# The 1/E breakdown law from Fowler–Nordheim injection and hole generation

If an oxide breaks down at a fixed injected hole charge, the logarithm of its breakdown time is linear in the reciprocal of the field $E$, apart from a term $-2\ln E$, when two tunnelling steps act in series: electrons tunnel in from the cathode, and the holes they release tunnel in from the anode. The derivation below treats an Al-gate SiO₂ capacitor under gate injection. The gate is negative, so the Al is the cathode and the silicon substrate is the anode.

## 1. Conventions and premises

$E$ is the magnitude of the oxide field, that is, the potential drop across the oxide divided by the oxide thickness $t_{ox}$. The elementary charge $q$ is positive. Energies are written $\varepsilon$ and refer to electrons unless holes are named. Current densities are magnitudes.

The model rests on six premises.

1. **Field.** The oxide field is uniform and stays constant during the stress. Image forces are left out.
2. **Cathode.** The metal holds independent electrons in a parabolic, isotropic band, filled up to the Fermi level $\varepsilon_F$ and empty above it. The filled band is deep enough that integrals over it may be extended to infinity.
3. **Electron tunnelling.** Energy and the wavevector component $k_\parallel$ parallel to the interface are conserved. The oxide has a parabolic, isotropic tunnelling mass $m$. The transmission is the WKB exponential with a prefactor of one. The oxide is thick enough for the tunnelling electrons to reach its conduction band before they reach the anode.
4. **Hole generation.** Each electron that arrives at the anode releases, with a field-independent probability $\alpha_0$, one hot hole that meets the oxide at normal incidence. This hole sees a fixed barrier $\Phi_h$ at the interface and tunnels with mass $m_h$, again with the WKB exponential. The oxide is thick enough for the hole to reach its valence band.
5. **Failure criterion.** Breakdown occurs when the hole charge injected per unit area reaches a fixed value $Q_p$.
6. **Field range.** The Fowler–Nordheim constant $B$, derived below, is large compared with $E$.

## 2. Transmission through a triangular barrier

Let $x$ be the distance from the gate into the oxide, and let $\Phi$ be the height of the oxide conduction-band edge above $\varepsilon_F$ at $x=0$. The edge falls towards the anode:

$$\varepsilon_c(x)=\varepsilon_F+\Phi-qEx .$$

In the oxide, an electron of total energy $\varepsilon$ obeys

$$\varepsilon=\varepsilon_c(x)+\frac{\hbar^2(k_x^2+k_\parallel^2)}{2m}.$$

In the forbidden region $k_x=i\kappa$. Define the two non-negative energies

$$\delta=\varepsilon_F-\varepsilon,\qquad s=\frac{\hbar^2k_\parallel^2}{2m}.$$

Solving for $\kappa$ gives

$$\frac{\hbar^2\kappa^2}{2m}=\Phi+\delta+s-qEx .$$

Depth below the Fermi level and parallel motion therefore act alike: both raise the barrier. With $w=\delta+s$, the effective barrier height is $\varphi=\Phi+w$. The turning point, where $\kappa=0$, lies at $x_t=\varphi/(qE)$.

The WKB transmission is $D=\exp(-2\int_0^{x_t}\kappa\,dx)$. The substitution $y=x/x_t$ gives

$$2\int_0^{x_t}\kappa\,dx=\frac{2\sqrt{2m\varphi}}{\hbar}\,\frac{\varphi}{qE}\int_0^1\sqrt{1-y}\,dy .$$

The last integral equals $2/3$, hence

$$D(\varphi)=\exp\!\left[-\frac{4\sqrt{2m}\,\varphi^{3/2}}{3q\hbar E}\right].$$

For an electron at the Fermi level with $k_\parallel=0$, the exponent is $-B/E$, with

$$\boxed{B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3q\hbar}}$$

The reciprocal field has a geometric origin. The barrier height is fixed, while its width is proportional to $1/E$.

## 3. The injected electron current

### Counting the incident electrons

The current is the incident flux, weighted with the transmission and summed over filled states:

$$J=q\,\frac{2}{(2\pi)^3}\int d^2k_\parallel\int dk_x\,v_x\,D .$$

The factor 2 counts the spin. At fixed $k_\parallel$ the velocity is $v_x=\hbar^{-1}\partial\varepsilon/\partial k_x$, so that $v_x\,dk_x=d\varepsilon/\hbar$. The definition of $s$ gives

$$d^2k_\parallel=2\pi k_\parallel\,dk_\parallel=\frac{2\pi m}{\hbar^2}\,ds .$$

Collecting the factors,

$$J=\frac{qm}{2\pi^2\hbar^3}\int_0^\infty\! d\delta\int_0^\infty\! ds\;D(\Phi+\delta+s).$$

The mass $m$ in the prefactor is the oxide mass, because $s$ was defined with it. The band mass of the metal has dropped out.

The integrand depends on the sum $w=\delta+s$. For a given $w$, the variable $\delta$ runs from $0$ to $w$, which contributes a factor $w$:

$$J=\frac{qm}{2\pi^2\hbar^3}\int_0^\infty w\,D(\Phi+w)\,dw .$$

### Evaluating the integral

Set $u=w/\Phi$ and $b=B/E$. Then

$$J=\frac{qm\Phi^2}{2\pi^2\hbar^3}\,e^{-b}\,I,\qquad I=\int_0^\infty u\,e^{-b[(1+u)^{3/2}-1]}\,du .$$

Choose the bracket as the new variable, $v=(1+u)^{3/2}-1$. Then $u=(1+v)^{2/3}-1$, and

$$u\,du=\tfrac23\left[(1+v)^{1/3}-(1+v)^{-1/3}\right]dv=\tfrac49\left[v-\tfrac12v^2+O(v^3)\right]dv .$$

For large $b$ the factor $e^{-bv}$ confines the integral to small $v$, so the series may be integrated term by term (Watson's lemma). With $\int_0^\infty v\,e^{-bv}dv=1/b^2$ and $\int_0^\infty v^2e^{-bv}dv=2/b^3$,

$$I=\frac{4}{9b^2}\left[1-\frac1b+O(b^{-2})\right].$$

The leading term, combined with $B^2=32m\Phi^3/(9q^2\hbar^2)$, gives

$$\frac{qm\Phi^2}{2\pi^2\hbar^3}\,\frac{4E^2}{9B^2}=\frac{q^3E^2}{16\pi^2\hbar\,\Phi}.$$

The result is the Fowler–Nordheim law,

$$\boxed{J=AE^2e^{-B/E},\qquad A=\frac{q^3}{16\pi^2\hbar\,\Phi}}$$

The first correction lowers the current by the fraction $E/B$. From here on the leading term is used.

## 4. The hole yield

At the anode, a hot hole faces the valence-band edge of the oxide. Measured as hole energy and at distance $y_a$ from the silicon, its barrier is $\Phi_h-qEy_a$. The field drives holes towards the negative gate, so this barrier also falls linearly along the direction of motion. The integral of Section 2 applies with $m\to m_h$ and $\varphi\to\Phi_h$.

The number of holes injected into the oxide per arriving electron is therefore

$$\boxed{\alpha=\alpha_0e^{-H/E},\qquad H=\frac{4\sqrt{2m_h}\,\Phi_h^{3/2}}{3q\hbar}}$$

No factor $E^2$ appears here. Premise 4 assigns the hole a single energy and normal incidence, so there is no sum over incident states.

## 5. Time to breakdown

The hole current density is $J_p=\alpha J$. Premise 5 fixes the breakdown time $t_{BD}$ through

$$\int_0^{t_{BD}}J_p\,dt=Q_p .$$

At constant field $J_p$ is constant, and $t_{BD}=Q_p/(\alpha J)$. Inserting both tunnelling laws,

$$\boxed{t_{BD}=\frac{Q_p}{\alpha_0AE^2}\,e^{G/E},\qquad G=B+H}$$

The exponents add because the two probabilities multiply.

The electron charge per area passed before breakdown follows as well:

$$Q_e=Jt_{BD}=\frac{Q_p}{\alpha}=\frac{Q_p}{\alpha_0}\,e^{H/E}.$$

The two parts of $G$ can thus be separated within the model. A plot of $\ln Q_e$ against $1/E$ has slope $H$, and a plot of $\ln(J/E^2)$ against $1/E$ has slope $-B$.

## 6. Field acceleration

Define the local field acceleration as $\gamma=-d\ln t_{BD}/dE$. The logarithm of the lifetime is a constant plus $-2\ln E+G/E$, so

$$\boxed{\gamma=\frac{G}{E^2}+\frac2E}$$

The first term comes from the two exponentials, the second from the factor $E^2$ in the current. Their ratio, second to first, is $2E/G$.

The acceleration grows as the field is lowered:

$$\frac{d^2\ln t_{BD}}{dE^2}=\frac{2G}{E^3}+\frac{2}{E^2}>0 .$$

So $\ln t_{BD}$ is convex in $E$ and lies above each of its tangents. Suppose the acceleration $\gamma_0=\gamma(E_0)$ found at a stress field $E_0$ is held constant:

$$t_{lin}(E)=t_{BD}(E_0)\,e^{\gamma_0(E_0-E)} .$$

This extrapolation then predicts a shorter lifetime than the present model at every field other than $E_0$.

## 7. Reducing the result to a plain 1/E law

The plain form $t=\tau_0e^{G/E}$ has a constant prefactor, whereas the derived prefactor varies as $1/E^2$. Two ways to remove this dependence near a stress field $E_0$ are considered here.

**Frozen prefactor.** Keep $G$ and evaluate the prefactor at $E_0$:

$$t_{fr}=\tau_0e^{G/E},\qquad \tau_0=\frac{Q_p}{\alpha_0AE_0^2}.$$

Its acceleration is $G/E^2$, without the term $2/E$. Its ratio to the derived law is $t_{fr}/t_{BD}=(E/E_0)^2$.

**Tangent in 1/E.** Match both value and slope at $E_0$. Since

$$\frac{d\ln t_{BD}}{d(1/E)}=G+2E ,$$

the matched law is

$$t_{tan}=\tau_0e^{-2}\,e^{(G+2E_0)/E}.$$

The factor $e^{-2}$ makes both laws agree at $E_0$. With $r=E_0/E$,

$$\frac{t_{tan}}{t_{BD}}=\frac{e^{2(r-1)}}{r^2}\ge1,$$

because $r-1\ge\ln r$ for every positive $r$.

For $E<E_0$ the two forms enclose the derived lifetime:

$$t_{fr}<t_{BD}<t_{tan}.$$

The same distinction matters when $G$ is extracted from lifetimes $t_1$ and $t_2$ at two fields $E_1<E_2$. Taking the logarithm of their ratio gives

$$G=\frac{\ln(t_1/t_2)-2\ln(E_2/E_1)}{1/E_1-1/E_2}.$$

If the second logarithm is omitted, the result is an apparent constant

$$G_{app}=G+\frac{2\ln(E_2/E_1)}{1/E_1-1/E_2},$$

which exceeds $G$ and tends to $G+2E_1$ when the two fields merge.

## 8. Influence of the gate barrier

The cathode barrier enters through $B\propto\Phi^{3/2}$ and $A\propto1/\Phi$. With $E$, $H$, $\alpha_0$ and $Q_p$ held fixed,

$$\frac{\partial\ln t_{BD}}{\partial\Phi}=\frac1\Phi+\frac{3B}{2\Phi E}.$$

Both terms are positive. A higher barrier reduces the injected current, and the critical hole charge takes longer to accumulate.

## 9. Numerical illustration: Al gate, negative bias

Consider an oxide of thickness 10 nm, stressed at 12 MV/cm and intended for operation at 9 MV/cm.

**Inputs.** The compiled work function of Al(100) is 4.31 eV (Tran 2019). The model gate presents this face to the oxide. The oxide electron affinity is assumed to be 1.0 eV, and the vacuum levels of metal and oxide are assumed to align. The barrier is then the difference of the two values, $\Phi=$ 3.31 eV.

The remaining parameters are also assumed:

- electron tunnelling mass: 0.42 free-electron masses
- hole tunnelling mass: 0.42 free-electron masses
- hot-hole barrier $\Phi_h$: 1.5 eV
- hole release probability $\alpha_0$: 1
- critical hole charge $Q_p$: 0.1 C/cm²

The lifetimes below are therefore those of the model capacitor.

**Thickness check.** At the operating field, the turning point for Fermi-level electrons with $k_\parallel=0$ lies 3.68 nm from the gate. The turning point for the holes lies 1.67 nm from the silicon. Both distances are smaller than the oxide thickness, and both are shorter still at the stress field.

**Tunnelling constants.** The formulas give $B=$ 267 MV/cm and $H=$ 81.3 MV/cm. Their sum is $G=$ 348 MV/cm. The current prefactor is $A=$ 4.66 × 10⁻⁷ A/V².

**Stress and operation.** Inserting the two fields gives:

| Quantity | Stress | Operation |
|---|---|---|
| Field (MV/cm) | 12 | 9 |
| Electron current density $J$ (A/cm²) | 0.0151 | 5.16 × 10⁻⁶ |
| Hole yield $\alpha$ | 0.00114 | 1.19 × 10⁻⁴ |
| Lifetime $t_{BD}$ (s) | 5820 | 1.63 × 10⁸ |
| Acceleration $\gamma$ (cm/MV) | 2.58 | 4.52 |

The operating lifetime corresponds to 5.17 years of 365 days. Lowering the field from stress to operation multiplies the lifetime by 2.80 × 10⁴.

**Prefactor term.** At stress, the term $2/E$ contributes 0.167 cm/MV to the acceleration, which is 6.9 percent of the term $G/E^2$. A two-field evaluation that omits the prefactor would return $G_{app}=$ 369 MV/cm.

**Extrapolation.** Starting from the stress field, the simplified laws predict these operating lifetimes:

| Law | Lifetime (s) | Ratio to derived law |
|---|---|---|
| Constant acceleration $\gamma_0$ | 1.35 × 10⁷ | 0.0828 |
| Frozen prefactor | 9.17 × 10⁷ | 0.562 |
| Tangent in $1/E$ | 1.79 × 10⁸ | 1.10 |

The frozen-prefactor and tangent laws enclose the derived lifetime, as Section 7 requires. The constant-acceleration law falls below it, as Section 6 requires.

The oxide field $E$ is varied in the plot of the derived lifetime and its constant-acceleration extrapolation, with $\Phi=$ 3.31 eV, $\Phi_h=$ 1.5 eV, both tunnelling masses, $\alpha_0$ and $Q_p$ held at the values above. The two curves touch at the stress field of 12 MV/cm and separate towards lower fields, until at the operating field of 9 MV/cm the derived lifetime is longer by a factor of 12.1.

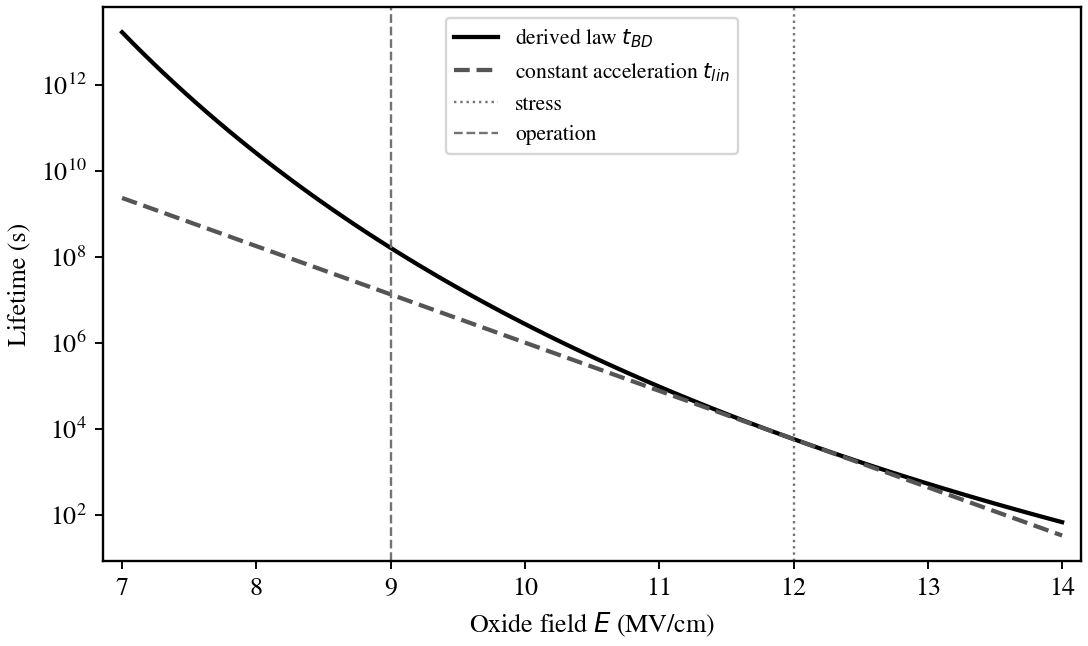

**Barrier shift.** Raising $\Phi$ by 0.1 eV at the stress field, with all other parameters fixed, multiplies the lifetime by 2.84.

**Leading-term check.** The correction found in Section 3 lowers the stress current by the fraction $E/B$, or 4.5 percent. To first order it lengthens the calculated stress lifetime by the same percentage.